The Breit-Rabi formula for the ground level of a hydrogen-like ion

1. Conventions, premises and result

A hydrogen-like ion is one electron bound to a nucleus of charge Ze. Its ground level, 1s, has electron angular momentum j = 1/2. A nucleus of spin I has 2I + 1 orientations, so the level holds 2(2I + 1) states. Two magnetic couplings separate them: the hyperfine coupling of the electron to the nuclear moment, and the Zeeman coupling of both particles to an applied field B. We want the energies for any ratio of the two couplings.

Units are SI. The electron has charge −e, with e > 0, and mass m. The proton mass is m_p, the fine-structure constant is α, and the magnetons are μ_B = eħ/(2m) and μ_N = eħ/(2m_p). The field points along z.

The angular momentum operators, in units of ħ, are J for the electron and Î for the nucleus. The magnetic moments are −g_j μ_B J and +g_I μ_N Î, so g_I has the sign of the nuclear moment. The sum J + Î has quantum number F = I ± 1/2, and its z component F_z has eigenvalue M. The hyperfine splitting W is the energy of F = I + 1/2 minus that of F = I − 1/2 at B = 0. We abbreviate

k = I + 1/2,   ζ = Zα,   γ = √(1 − ζ²).

The premises are these.

P1. The nucleus is a fixed point that carries a charge and a magnetic dipole, with I ≥ 1/2 and g_I ≠ 0.

P2. The electron obeys the Dirac equation and couples to the fields through the scalar and vector potentials, with no added moment.

P3. The applied magnetic field is static and uniform, and no other external field acts.

P4. The magnetic energies are small compared with the distance to the other Dirac levels. They are treated by first-order degenerate perturbation theory: their sum is diagonalised within the 1s states.

P5. The charge satisfies ζ < √3/2, which means γ > 1/2.

Measured from the unperturbed 1s energy, the levels with |M| < k are given by the Breit-Rabi formula,

E(F = I ± 1/2, M) = −W/(2(2I + 1)) − g_I μ_N B M ± (W/2) √(1 + 4Mx/(2I + 1) + x²),   (1)

where the field enters the root through the pure number

x = (g_j μ_B + g_I μ_N) B/W.

The two states with M = ±k, called stretched states, belong to F = I + 1/2 and have

E(I + 1/2, ±k) = −W/(2(2I + 1)) − g_I μ_N B M + (W/2)(1 ± x).   (2)

This is the upper branch of (1) with the root of (1 ± x)² read as 1 ± x, sign included. The two constants are Breit's bound-electron g factor and the Dirac hyperfine splitting:

g_j = (2/3)(1 + 2γ),   (3)

W = (4/3) α ζ³ g_I (m/m_p) mc² k/[γ(2γ − 1)].   (4)

2. The starting point of both routes

Without magnetic couplings the Hamiltonian is

H₀ = c α_D·p + β mc² − ζħc/r.

Here p is the momentum. The Dirac matrices α_D have the Pauli matrices σ in their off-diagonal blocks, and β is +1 on the upper two components and −1 on the lower two.

Measure length in λ = ħ/(mc) and energy in mc², so that ρ = r/λ and the eigenvalue is mc²ε. With n the radial unit vector and χ a constant unit two-component spinor, an s state has the upper and lower halves

ψ = ( P χ , iQ (σ·n) χ ) / (√(4π) λ^(3/2) ρ).

The real functions P(ρ) and Q(ρ) are normalised by ∫(P² + Q²) dρ = 1; all radial integrals run from 0 to ∞. The two choices of χ are the two orientations of j, and J acts on χ as σ/2.

Let a prime mean d/dρ. In the scaled units σ·p turns u(ρ)χ into −iu′(σ·n)χ, and it turns iv(ρ)(σ·n)χ into (v′ + 2v/ρ)χ. The Dirac equation therefore becomes

P′ = P/ρ − (ε + 1 + ζ/ρ) Q,
Q′ = −Q/ρ + (ε − 1 + ζ/ρ) P.   (5)

Near the origin the 1/ρ terms allow a power law ρ^ν with ν² = 1 − ζ². Under P5 the root ν = −γ cannot be normalised, so P and Q start as ρ^γ. For a bound state they decay exponentially at large ρ.

A vector potential 𝒜 adds the term ec α_D·𝒜. Both potentials in this problem have the form 𝒜 = f(r) b × n:

applied field:   b = the field vector,   f = r/2;
nuclear dipole:   b = g_I μ_N Î,   f = μ₀/(4πr²).

The Pauli commutator i[σ, σ·n] = 2 σ × n gives

ψ†α_D ψ = PQ χ†(σ × n)χ/(2πλ³ρ²).

The product (σ × n)·(b × n) equals σ·b − (σ·n)(b·n), and its average over directions is (2/3) σ·b. After integration over space, the added term acts on χ as

(8/3) ec (J·b) ∫ PQ f dρ.

Define the radial moments T[s] = ∫ PQ ρ^s dρ. Insert the two functions f, use ecλ = 2μ_B and α = μ₀e²c/(4πħ), and add the Zeeman energy of the nucleus. Within the 1s states the Hamiltonian is then

H = A Î·J + g_j μ_B B J_z − g_I μ_N B Î_z,   (6)

g_j = (8/3) T[1],   A = (4/3) α g_I (m/m_p) mc² T[−2].   (7)

Squaring J + Î gives Î·J = [F(F + 1) − I(I + 1) − 3/4]/2. This is I/2 for F = I + 1/2 and −(I + 1)/2 for F = I − 1/2, so W = kA. With Î_z = F_z − J_z, equation (6) becomes

H = (W/k) Î·J + xW J_z − g_I μ_N B F_z.   (8)

Each term commutes with F_z, so M labels the states at every field. Two tasks remain: to find the moments T[1] and T[−2], and to find the eigenvalues of (8). Each route does both.

3. First route: explicit wave function and explicit matrix

Step 1: solve the radial equations.

Try the nodeless form P = Nρ^γ exp(−wρ), Q = qP, with constants N, w and q. In each equation of (5) the 1/ρ terms and the constant terms must balance separately:

γ = 1 − ζq,   w = (1 + ε)q,
q(1 + γ) = ζ,   qw = 1 − ε.

The two conditions on the left are both met by q = ζ/(1 + γ), so that q² = (1 − γ)/(1 + γ). The two on the right give q² = (1 − ε)/(1 + ε). Hence ε = γ and w = ζ. This nodeless solution is the 1s state.

Step 2: do the integrals.

Because Q is proportional to P,

PQ = [q/(1 + q²)] (P² + Q²) = (ζ/2)(P² + Q²).

The normalised density P² + Q² is proportional to ρ^(2γ) exp(−2ζρ). Euler's integral for the gamma function Γ then gives

T[s] = (ζ/2) Γ(2γ + 1 + s)/[Γ(2γ + 1) (2ζ)^s],

provided that 2γ + 1 + s > 0. For s = −2 this condition is P5. The rule Γ(y + 1) = yΓ(y) reduces the two moments to

T[1] = (2γ + 1)/4,   T[−2] = ζ³/[γ(2γ − 1)].

Inserting them in (7), with W = kA, gives (3) and (4).

Step 3: write the matrix.

Use the product states |m_j, m_I⟩, where m_j and m_I are the eigenvalues of J_z and Î_z. For |M| < k two of them have m_j + m_I = M:

|1⟩ = |+1/2, M − 1/2⟩,   |2⟩ = |−1/2, M + 1/2⟩.

In terms of raising and lowering operators,

Î·J = Î_z J_z + (Î₊J₋ + Î₋J₊)/2.

The first term is diagonal. The second flips the electron and changes m_I by one unit in the opposite direction. With the Condon-Shortley phases, Î₊ raises m_I with the factor √(I(I + 1) − m_I(m_I + 1)), which is √(k² − M²) for m_I = M − 1/2. The matrix elements of (8) are

H₁₁ = (W/2k)(M − 1/2) + xW/2 − g_I μ_N B M,
H₂₂ = −(W/2k)(M + 1/2) − xW/2 − g_I μ_N B M,
H₁₂ = H₂₁ = (W/2k) √(k² − M²),

where W/2k stands for W/(2k).

Step 4: diagonalise.

The mean of the diagonal elements is

E₀ = −W/(4k) − g_I μ_N B M,

and half their difference is (W/2)(x + M/k). The secular equation (H₁₁ − E)(H₂₂ − E) = H₁₂² therefore reads (E − E₀)² = (W/2)² R², with

R² = (x + M/k)² + 1 − M²/k² = 1 + 2Mx/k + x².   (9)

Take R as the positive root. The solutions are E = E₀ ± (W/2)R, and with 2k = 2I + 1 they are (1).

The first form of (9) shows that R > 0 for |M| < k, so the two branches do not meet as B changes. At B = 0 they equal AI/2 and −A(I + 1)/2, the energies of F = I + 1/2 and F = I − 1/2. This fixes the labels for either sign of W. At nonzero field, F names the zero-field level from which a branch starts.

The matrix also gives the states. Define an angle θ between 0 and π by

cos θ = (x + M/k)/R,   sin θ = √(1 − M²/k²)/R.

The branches with the upper and lower sign in (1) have the eigenvectors

|+⟩ = cos(θ/2)|1⟩ + sin(θ/2)|2⟩,
|−⟩ = −sin(θ/2)|1⟩ + cos(θ/2)|2⟩.   (10)

Step 5: add the stretched states.

For M = ±k there is a single product state, |±1/2, ±I⟩, so it is an eigenstate. Its energy is the diagonal element AI/2 ± xW/2 − g_I μ_N B M. Since AI/2 = W/2 − W/(4k), this is (2).

4. Second route: moment relations and operator algebra

This route uses neither the solution for P and Q nor the matrix elements of H. It takes the 1s eigenvalue ε = √(1 − ζ²) = γ from Sommerfeld's energy formula for the Dirac-Coulomb problem.

Step 1: turn the radial equations into relations between moments.

Multiplying the equations (5) by P or Q and combining them gives

(P² + Q²)′ = 2(P² − Q²)/ρ − 4PQ,
(P² − Q²)′ = 2(P² + Q²)/ρ − 4(ε + ζ/ρ)PQ,
(PQ)′ = (ε + ζ/ρ)(P² − Q²) − (P² + Q²).

Besides T[s], define the moments of the sum and of the difference,

S[s] = ∫(P² + Q²) ρ^s dρ,   D[s] = ∫(P² − Q²) ρ^s dρ.

Multiply each of the three identities by ρ^s and integrate the left side by parts. The boundary term vanishes at infinity and behaves as ρ^(2γ + s) at the origin, so under P5 it vanishes for s ≥ −1. The result is

−s S[s − 1] = 2D[s − 1] − 4T[s],   (11a)
−s D[s − 1] = 2S[s − 1] − 4εT[s] − 4ζT[s − 1],   (11b)
−s T[s − 1] = εD[s] + ζD[s − 1] − S[s].   (11c)

Step 2: obtain three moments directly.

Normalisation gives S[0] = 1. The Hellmann-Feynman theorem states that, for a normalised eigenstate, the derivative of the energy with respect to a parameter is the mean value of the derivative of the Hamiltonian. Apply it to H₀ and its eigenvalue mc²ε, in which ε depends on ζ but not on m.

Differentiating with respect to m gives ⟨β⟩ = ε, and ⟨β⟩ is D[0]. Differentiating with respect to ζ gives ⟨1/ρ⟩ = −dε/dζ, and ⟨1/ρ⟩ is S[−1]. Thus

D[0] = ε = γ,   S[−1] = ζ/γ.

Step 3: solve for the two moments needed.

Equation (11a) at s = 1 reads −1 = 2ε − 4T[1]. Hence

T[1] = (1 + 2ε)/4,   g_j = (2/3)(1 + 2ε),   (12)

which is (3) for ε = γ.

Now set s = 0. Equation (11c) gives D[−1] = (1 − γ²)/ζ = ζ. Equation (11a) then gives T[0] = ζ/2, and (11b) gives

T[−1] = (S[−1] − 2γT[0])/(2ζ) = ζ²/(2γ).

At s = −1 the relations are three linear equations for three unknown moments:

S[−2] = 2D[−2] − 4T[−1],
D[−2] = 2S[−2] − 4γT[−1] − 4ζT[−2],
T[−2] = γζ + ζD[−2] − ζ/γ.

The first two combine to 3D[−2] = 4(2 + γ)T[−1] + 4ζT[−2]. Putting this into the third, with γζ − ζ/γ = −ζ³/γ, leaves

(3 − 4ζ²) T[−2] = ζ³(2γ + 1)/γ.

Since 3 − 4ζ² = (2γ − 1)(2γ + 1), we find T[−2] = ζ³/[γ(2γ − 1)]. With (7) and W = kA this is (4).

Step 4: find an operator whose square is known.

Put J = σ/2 and define

Λ = (σ·Î + 1/2)/k.

The Pauli product rule and the commutation rule Î × Î = iÎ give

(σ·Î)² = Î² + iσ·(Î × Î) = I(I + 1) − σ·Î.

Completing the square gives (σ·Î + 1/2)² = k², so Λ² = 1. The values of Î·J in section 2 show that Λ is +1 for F = I + 1/2 and −1 for F = I − 1/2.

The Hamiltonian (8) now reads

H = −W/(4k) − g_I μ_N B F_z + (W/2) G,   G = Λ + xσ_z.   (13)

Both Λ and σ_z square to one. Because σ_z anticommutes with σ_x and σ_y, the cross term in G² is

Λσ_z + σ_zΛ = (2Î_z + σ_z)/k = 2F_z/k.

Therefore

G² = 1 + 2xF_z/k + x².   (14)

The operator G is Hermitian and commutes with F_z. Among the states of one M, the right side of (14) is a number, so each eigenvalue of G is plus or minus √(1 + 2Mx/k + x²).

Step 5: decide which signs occur.

For |M| < k, the addition of angular momenta supplies two states, one from each F. On this pair Λ has the eigenvalues +1 and −1, so its trace is zero. Both electron orientations occur in the pair, so σ_z has zero trace too. Then G has zero trace, and each sign of the root occurs once. Inserting the two eigenvalues in (13) gives (1).

The quantity under the root is at least 1 − M²/k², which is positive, so neither eigenvalue changes sign as x varies. At x = 0 we have G = Λ. The upper sign thus belongs to F = I + 1/2.

For M = ±k there is one state, with Λ = 1 and σ_z = ±1. There G = 1 ± x, and (13) gives (2).

5. What each route assumes

Both routes rest on P1 to P5 and share the reduction to equations (5) to (8). They are independent from that point on. Neither expands in x or in ζ: P4 compares the magnetic energies with the distance to other Dirac levels and places no condition on their ratio to each other.

The first route assumes that the 1s state is the nodeless solution of (5), and it verifies the trial form by substitution. For the spin problem it assumes the product basis and the matrix elements of the raising and lowering operators. Their phase convention sets the relative signs in (10) but drops out of the energies, which contain the squared modulus of H₁₂. Premise P5 enters as the convergence condition of T[−2]. This route delivers the eigenvectors together with the energies.

The second route assumes the Sommerfeld eigenvalue as a differentiable function of ζ, the Hellmann-Feynman theorem, and the behaviour of P and Q at the two ends of the radial axis. Premise P5 enters as the vanishing of the boundary term at s = −1. For the spin problem it assumes the Pauli algebra, the commutation rules of Î and the count of states at each M. It needs no phase convention. The derivation of (12) does not use the value of ε, so (12) holds for any bound s level with that level's own ε.

In the first route, j = 1/2 limits each block to two states. In the second, it allows J = σ/2 and so leads to (14). Neither spin calculation uses the values of g_j and A. Equations (1) and (2) therefore hold for any j = 1/2 level whose Hamiltonian has the form (6) with A ≠ 0, while (3) and (4) are the constants of the 1s level.

6. Worked example: a model of ¹³C⁵⁺ in a 4 T trap

Take Z = 6 and B = 4 T, and represent the trap by its uniform magnetic field, with the ion at rest. The nucleus is given an assumed spin I = 0.5 and an assumed g factor g_I = 1.4. The numbers below belong to this model. Energies are quoted as frequencies E/h, with h = 2πħ.

Equations (3) and (4) and the definition of x give

γ = 0.9990410,   g_j = 1.998721,
W/h = 77.16 GHz,   x = 1.451.

The value x = 1 is reached at 2.76 T. With k = 1, equations (1) and (2) become

E(1, ±1) = W/4 ± (g_j μ_B − g_I μ_N)B/2,
E(1, 0) = −W/4 + (W/2)√(1 + x²),
E(0, 0) = −W/4 − (W/2)√(1 + x²).

The slopes dE/dB are ±(g_j μ_B − g_I μ_N)/2 for the stretched states and ±(g_j μ_B + g_I μ_N)x/(2√(1 + x²)) for the M = 0 pair. At the trap field the values are:

(F, M)     E/h in GHz     slope in GHz/T
(1, +1)     75.22     13.98
(1, 0)     48.69     11.52
(1, −1)     -36.64     -13.98
(0, 0)     -87.27     -11.52

Since x > 1, the sign rule in (2) matters. Taking the positive root |1 − x| for the state (1, −1) would place it too high by W(x − 1)/h = 34.78 GHz.

By (10), the state (1, 0) has probability sin²(θ/2) = (1 − x/√(1 + x²))/2 = 0.0883 of being found with the electron spin down.

The stretched states follow straight lines while the two M = 0 levels bend apart, as the plot of the four energies E/h against B shows for Z = 6, I = 0.5 and g_I = 1.4. At low field the levels form the F = 1 triplet and the F = 0 singlet, 77.16 GHz apart at B = 0; beyond x = 1, at 2.76 T, they regroup into a rising pair with the electron spin mainly up and a falling pair with it mainly down. The 4 T trap field lies in the crossover between these regimes.

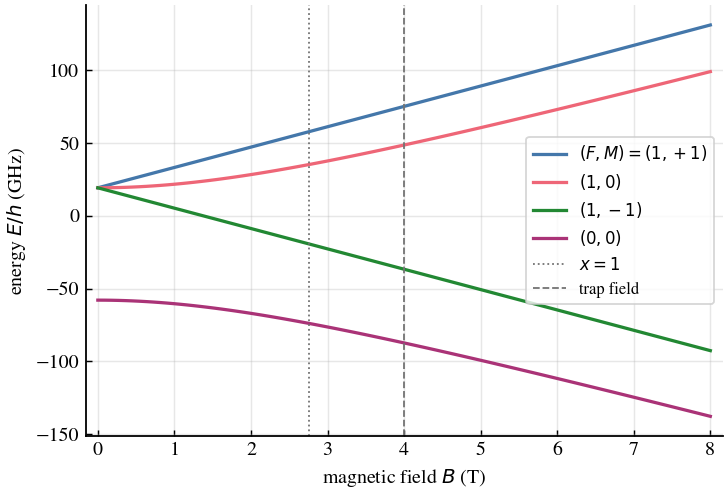

The levels also separate the two couplings. Define the intervals

ν₁ = [E(1, +1) − E(1, 0)]/h = 26.53 GHz,
ν₂ = [E(1, −1) − E(0, 0)]/h = 50.63 GHz.

The field terms cancel in their sum, so ν₁ + ν₂ = W/h at every field. A drift of B moves ν₁ by 2.46 GHz/T and ν₂ by the opposite amount.

In the interval E(1, +1) − E(1, −1) = (g_j μ_B − g_I μ_N)B it is W that cancels. Binding lowers g_j from the free Dirac value 2, and this reduces the interval by (2 − g_j)μ_B B/h = 71.6 MHz.

Finally, P4 can be checked for these inputs. By Sommerfeld's formula the next Dirac level has ε = √((1 + γ)/2) and lies 368 eV above 1s. The four magnetic levels span 0.672 meV, a fraction 1.8 × 10⁻⁶ of that distance.